**How far do interstitials get through carbon traps? One change at a time**

**Setting**

Model of float-zone silicon at 900 °C. Carbon density C_T = 5 × 10¹⁵ cm⁻³, uniform. The surface injects silicon self-interstitials for t = 3600 s.

Premises:
- Half-space x ≥ 0, one dimension, surface at x = 0.
- Each carbon atom is one immobile trap. It captures one interstitial and keeps it. The filled trap is immobile too.
- Capture is the one loss process. There is no recombination with vacancies.
- At t = 0 all traps are unfilled and no free interstitials are present.
- The free interstitial density C(x,t) is held at C_s at the surface. C is the full free density, not an excess over equilibrium.
- Capture is rapid: free interstitials and unfilled traps do not coexist. A sharp front x_f separates filled from unfilled traps.

Assumed parameters: diffusivity D = 10⁻⁷ cm²/s and C_s = 2 × 10¹² cm⁻³. All depths below are therefore results of the model. Weak injection means C_s ≪ C_T; here C_s/C_T = 4.00 × 10⁻⁴.

**Question**

The base case gives a certain front depth. Now change one thing: more carbon, stronger injection, longer time, higher temperature, a carbon-free surface zone, fading injection, slower capture, or very little carbon. Does the front end deeper or shallower, and by what factor?

**The tool: a budget for depth**

Let F(x,t) be the density of filled traps and G the capture rate per volume. Then

∂C/∂t = D ∂²C/∂x² − G,  ∂F/∂t = G.

Add the two equations; G cancels. Multiply by x and integrate over the half-space. With C and x ∂C/∂x vanishing at large x, two integrations by parts give

∫₀^∞ x ∂²C/∂x² dx = [x ∂C/∂x − C]₀^∞ = C_s.

Integrate over time from the empty start:

(1)  ∫₀^∞ x (C + F) dx = D ∫₀^t C_s dt′.

Read (1) as a budget. The right side is the income. An interstitial placed at depth x costs x. Deep traps are expensive, shallow traps are cheap.

For a sharp front, F = C_T behind x_f and F = 0 ahead of it. With constant C_s and uniform C_T:

(2)  C_T x_f²/2 + ∫₀^{x_f} x C dx = D C_s t.

Capture removes free interstitials, so 0 ≤ C ≤ C_s by the maximum principle. The free part of (2) lies between 0 and C_s x_f²/2. Hence

2 D C_s t/(C_T + C_s) ≤ x_f² ≤ 2 D C_s t/C_T.

For C_s/C_T → 0 the two bounds merge:

(3)  x_f = √(2 D C_s t/C_T).

Base case: x_f = 5.37 µm.

**The same result as a flux picture**

The sharp-front problem has a similarity solution:

C = C_s [1 − erf(x/(2√(Dt)))/erf λ],  x_f = 2λ√(Dt).

It satisfies the diffusion equation behind the front, C = C_s at x = 0 and C = 0 at x_f. Interstitials arriving at the front fill the next traps:

C_T dx_f/dt = −D ∂C/∂x at x_f.

Insert the profile:

(4)  √π λ exp(λ²) erf λ = C_s/C_T.

For small λ the left side tends to 2λ², so λ² → C_s/(2C_T), and x_f = 2λ√(Dt) returns (3). In the same limit erf(λu)/erf λ → u, so the profile becomes a straight line from C_s to 0. The flux to the front is then D C_s/x_f, and

(5)  dx_f/dt = D C_s/(C_T x_f).

The root of (4) for the base case gives x_f = 5.3662 µm, against 5.3666 µm from (3).

**Small changes**

Take the logarithm of (3) and differentiate:

d ln x_f = ½ (d ln D + d ln C_s + d ln t − d ln C_T).

One percent more of D, C_s or t moves the front half a percent deeper. One percent more carbon moves it half a percent shallower. Large changes need the square root itself.

**Change 1: four times the carbon**

C_T goes from 5 × 10¹⁵ to 2 × 10¹⁶ cm⁻³.

Reasoning.
- Sign: every layer holds more traps, so the front is shallower.
- Size: a quarter of the depth would be the guess if the number of captured interstitials stayed fixed. It does not. A shallower front has a steeper profile and draws a larger flux. In budget terms, the income is fixed, the trap count per depth is fourfold, and the mean price per trap is x_f/2. So x_f² falls to a quarter and x_f to a half.

Calculation.
- x_f = √(2 D C_s t/C_T) = 2.68 µm, half of 5.37 µm.
- Captured interstitials per area: Q = C_T x_f = √(2 D C_s C_T t). This doubles, from 2.68 × 10¹² to 5.37 × 10¹² cm⁻².

The two responses have opposite signs: more carbon shortens the reach and raises the uptake.

**Change 2: three times the injection**

C_s is tripled; carbon and time stay as in the base case.

Reasoning.
- Sign: a higher surface density drives a larger flux, so the front is deeper.
- Size: the income triples. The cost of filling to x_f grows as x_f², because deeper means more traps and a higher price for each. The depth grows by √3, not by 3.

Calculation.
- x_f = 9.30 µm, a factor 1.73.
- Time to reach the old depth: t = C_T x_f²/(2 D C_s), one third of the base time, 1200 s.

Depth responds with the square root of the injection, arrival time with its inverse. The ratio C_s/C_T is now 0.00120, and the bounds below (2) still confine x_f² to a relative interval no wider than this ratio.

**Change 3: twice the time**

The injection runs for 2t instead of t.

Reasoning.
- Sign: filled traps stay filled, so the front can only advance. It ends deeper.
- Size: by (5) the speed falls as 1/x_f. The second period starts with a long path already in place, so it adds less than the first.

Calculation.
- x_f(2t) = √2 x_f(t) = 7.59 µm.
- First period: 5.37 µm. Second period: 2.22 µm more.

Doubling the depth takes four times the time.

**Change 4: higher temperature, same surface density**

The temperature goes from 900 °C to 950 °C. C_s is held fixed, so D is the one quantity that responds. Let D ∝ exp(−E/(k_B T)) with an assumed E = 1 eV.

Reasoning.
- Sign: D rises, so the front is deeper.
- Size: D stands under the root. The depth therefore follows an Arrhenius law with activation energy E/2.

Calculation, with absolute temperatures T and T′:

x_f(T′)/x_f(T) = exp[(E/(2k_B)) (1/T − 1/T′)] = 1.22.

- New depth: 6.57 µm.
- D itself has risen by the factor 1.50.
- To bring the front back to its old depth at the higher temperature, C_T must rise by the same factor as D, to 7.49 × 10¹⁵ cm⁻³.

If C_s were also thermally activated, with energy H, the depth would follow (E + H)/2, since D and C_s enter (3) as a product.

**Change 5: a carbon-free surface zone**

The carbon is removed from 0 < x < d with d = 3 µm. Beyond d the density is C_T as before.

Reasoning.
- Sign: fewer traps stand in the way, so the front is deeper.
- Size: the tempting answer is a gain of d. But the removed traps were the cheap ones. They saved C_T d²/2 of the budget. That saving must now buy traps near the old front at a price of x_f or more each. It buys a thickness of at most d²/(2x_f).

Calculation. The trap term in the budget becomes C_T (x² − d²)/2. The free part still lies between 0 and C_s x²/2, so it drops out for C_s ≪ C_T:

x = √(d² + x_f²) = 6.15 µm.

- Gain: 0.782 µm, against the removed thickness of 3 µm.
- Upper estimate d²/(2x_f): 0.839 µm.
- Captured per area: C_T (x − d), which is 0.587 of the base uptake.

The front ends deeper although fewer interstitials were captured. The longer diffusion path lowers the flux.

The plot below shows the front depth against injection time for the base case (D = 10⁻⁷ cm²/s, C_s = 2 × 10¹² cm⁻³, C_T = 5 × 10¹⁵ cm⁻³) and for Changes 1, 2 and 5, each with the other parameters held fixed. Four times the carbon halves the depth at every time, and three times the injection raises it by the factor √3. The carbon-free zone gives the front a head start of 3 µm, but this lead over the base case shrinks as the injection goes on.

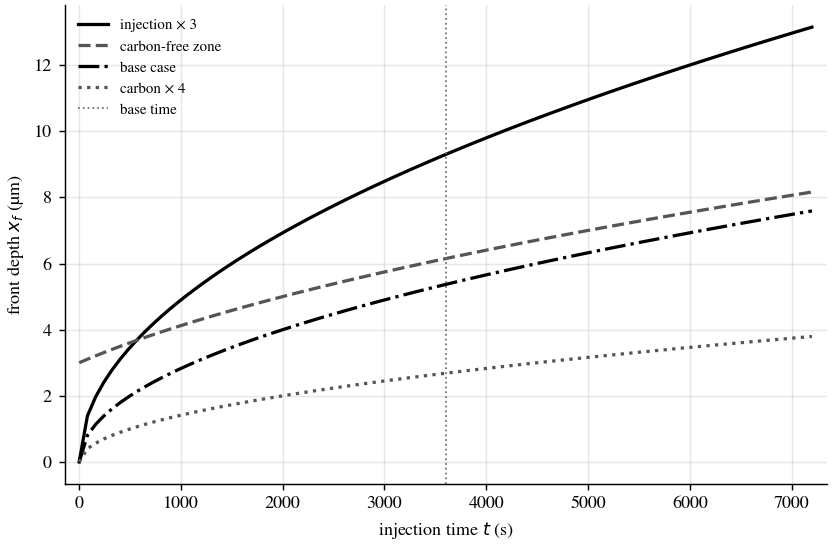

**Change 6: injection fades halfway**

C_s keeps its base value for the first half of the time and has half that value for the second half.

Reasoning.
- Sign: less income, so the front is shallower.
- Size: the budget counts the time integral of C_s. Half the time at full rate and half at half rate gives 3/4 of the income. The depth falls by √(3/4).

Calculation. For C_s ≪ C_T, (1) gives

x_f² = (2D/C_T) ∫₀^t C_s dt′.

- x_f = 4.65 µm, a factor 0.866.

Now reverse the order: weak injection first, full injection second. The integral is the same, so the final depth is the same. The route differs. At half time the front stands at √(1/2) of the base depth in the first order and at 1/2 of it in the second.

**Change 7: slower capture**

Drop the premise of rapid capture. An interstitial may now pass unfilled traps before one catches it.

Reasoning.
- Sign: slower capture lets interstitials run ahead, which suggests a deeper reach. It also leaves unfilled traps behind, which suggests a shallower one. The budget settles the balance: G cancelled before (1) was written.
- Size: zero, if depth is measured by the moment.

Calculation. Define the moment depth

x_M = √[(2/C_T) ∫₀^∞ x (C + F) dx].

By (1), x_M = √(2 D C_s t/C_T) for any capture rate. In the base case this is 5.37 µm. Slower capture redistributes interstitials about x_M: the moment missing in unfilled traps behind x_M equals the moment of free interstitials behind x_M plus that of all interstitials beyond it.

Two checks:
- No capture at all. Then F = 0 and C = C_s erfc(x/(2√(Dt))). Its first moment is D C_s t, as (1) demands.
- Capture at a constant frequency K per interstitial, while nearly all traps are unfilled. The steady profile is C_s exp(−x√(K/D)). The moment of filled traps grows at the rate ∫₀^∞ x K C dx = D C_s. K drops out.

**Change 8: carbon reduced to the level of injection**

C_T is lowered until C_T = C_s. The premise C_s ≪ C_T is gone, so (3) loses its derivation. Equations (2) and (4) remain, with rapid capture restored.

Reasoning.
- Sign: fewer traps, so the front is deeper than in the base case.
- Size: (3) would forecast a factor √(C_T/C_s), formed with the base densities, or 50. The response must be weaker. Free interstitials behind the front now take a share of the budget that (3) assigns to traps.

A bound shows how large the share can be. The function erf is concave for positive argument, so the profile lies on or below the straight line C_s(1 − x/x_f). The free part of (2) is then at most C_s x_f²/6, and

2 D C_s t/(C_T + C_s/3) ≤ x_f² ≤ 2 D C_s t/C_T.

Calculation. For C_s/C_T = 1 the root of (4) is λ = 0.620.

- Depth from (4): 235 µm.
- Lower bound: 232 µm. Upper bound, equal to (3): 268 µm.
- Factor relative to the base case: 43.8, instead of the forecast 50.

The front still advances as √t, because λ depends on C_s/C_T and not on time. What changes is the prefactor.

**Summary of responses**

Factor on the front depth, relative to the base case:

- Carbon × 4: 1/2
- Injection × 3: 1.73
- Time × 2: 1.41
- 900 °C → 950 °C at fixed C_s: 1.22
- Carbon-free zone of 3 µm: 1.15
- Injection halved at half time: 0.866
- Slower capture: 1, for the moment depth
- Carbon lowered to C_s: 43.8, from (4)

To forecast a new change, ask two things. Does it alter the income D ∫C_s dt′? Does it alter the cost, which is the number of interstitials, free and captured, weighted by their depth? With uniform traps and C_s ≪ C_T the cost is C_T x_f²/2, and the square root follows.